# Many cool electrons or fewer hot ones

The conduction electrons of silicon occupy three pairs of valleys, named after the crystal axes x, y and z. A field in the (001) plane, at 22.5° from the x axis, heats these pairs unequally: the x valleys present mostly their heavy mass to it and gain less energy. Electrons change pairs by absorbing or emitting an f phonon, here given a single energy of 55 meV. Which pair is the better source of electrons for such a process, the well-filled cool one or the sparser hot one?

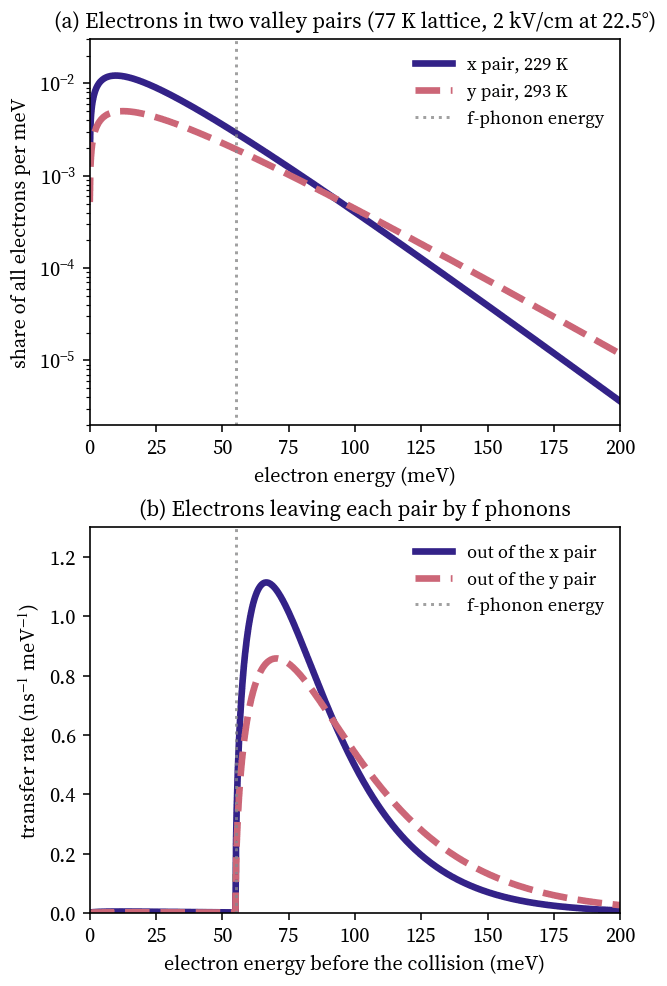

The curves come from a model in which each pair has a Maxwellian energy distribution with its own temperature. The z pair is not drawn. Areas under the curves in panel (a) are populations, $n_x=0.497$ and $n_y=0.261$, as shares of all conduction electrons.

**Where each source is better.** In panel (a) the solid curve starts higher and falls more steeply. Numbers favour the x pair at low energy and temperature favours the y pair at high energy, with the change at the crossing. Now find the crossing in panel (b). It lies at the same energy, although the curves have changed shape completely. An electron's transfer rate depends on its energy $\varepsilon$ but not on which pair it occupies, so going from (a) to (b) multiplies both curves by the same function. That function can suppress or enhance a range of energies, but it cannot alter which pair leads at a given energy.

What it suppresses is nearly everything to the left of the dotted line. Emission requires at least 55 meV, and absorption requires a phonon already present, of which a 77 K lattice holds only about one per 4000 modes at this energy. The maxima of panel (a), where electrons are most plentiful, therefore contribute almost nothing to the exchange.

**The totals.** Each pair leads over part of the remaining range, so the comparison needs areas. Read the solid curve of panel (b) at 75, 100, 125, 150 and 175 meV: about 1.0, 0.50, 0.20, 0.07 and 0.02. Their sum times the 25 meV step is

$$1.79\times 25\approx 45\ \text{ns}^{-1}.$$

Repeat this along the dashed curve. The two sums agree to within a few per cent. So coarse a step misses part of the steep rise after the threshold, and a fine one brings both areas to $51\ \text{ns}^{-1}$. The tall, narrow excess of the x pair before the crossing is repaid by the low, long excess of the y pair after it.

**Why they tie.** Let $r_i$ be the total outflow from pair $i$, the area under its curve in (b), and let $S$ be the sum of all three outflows. Half the electrons leaving a pair enter each of the other two. In a steady state, outflow equals inflow:

$$r_i=\tfrac12\,(S-r_i)\quad\Rightarrow\quad r_i=\frac S3 .$$

Every pair, including the undrawn z pair, must send out the same number of electrons per unit time. If the hot pair sent out more, it would lose population until it no longer did. With $\nu_i$ the transfer rate per electron in pair $i$, $r_i=n_i\nu_i$, and hence

$$n_i\propto\frac1{\nu_i}.$$

The mean time before an electron leaves its pair is $n_i/r_i$: $0.497/51$ ns, or 9.7 ps, for x, and $0.261/51$ ns, or 5.1 ps, for y. The cool pair is fuller because its electrons stay longer.

**Other thresholds.** The tie belongs to the process that sets the populations. Add a second emission process, too weak to disturb them, with threshold $E$ and a rate proportional to $\sqrt{\varepsilon-E}$. Three cases follow.

- *Threshold near zero.* The rate per electron then varies as $\sqrt{\varepsilon}$, whose Maxwellian average is proportional to $\sqrt T$. The ratio of the x outflow to the y outflow is $(0.497/0.261)\sqrt{229/293}\approx1.7$. The cool, well-filled pair is the better source.
- *Threshold near 55 meV.* The two are equally good, since this process samples the distributions almost as the f phonons do.
- *Threshold beyond the crossing.* The dashed curve is higher at every energy that contributes. The hot pair is the better source, despite having about half the electrons.

Between 55 meV and the crossing the hot pair already wins in total, although the cool pair still leads just above the threshold.

These results do not all rest on the same ground. The drift energy of the y electrons is not small beside their thermal energy here, so the Maxwellian shapes, and with them the position of the crossing, are approximate. A Monte Carlo solution with the same collisions gives $n_x/n_y\approx1.7$ in place of 1.9. The equality of the outflows needs no Maxwellian: it follows from the steady state and the even division of the transferred electrons.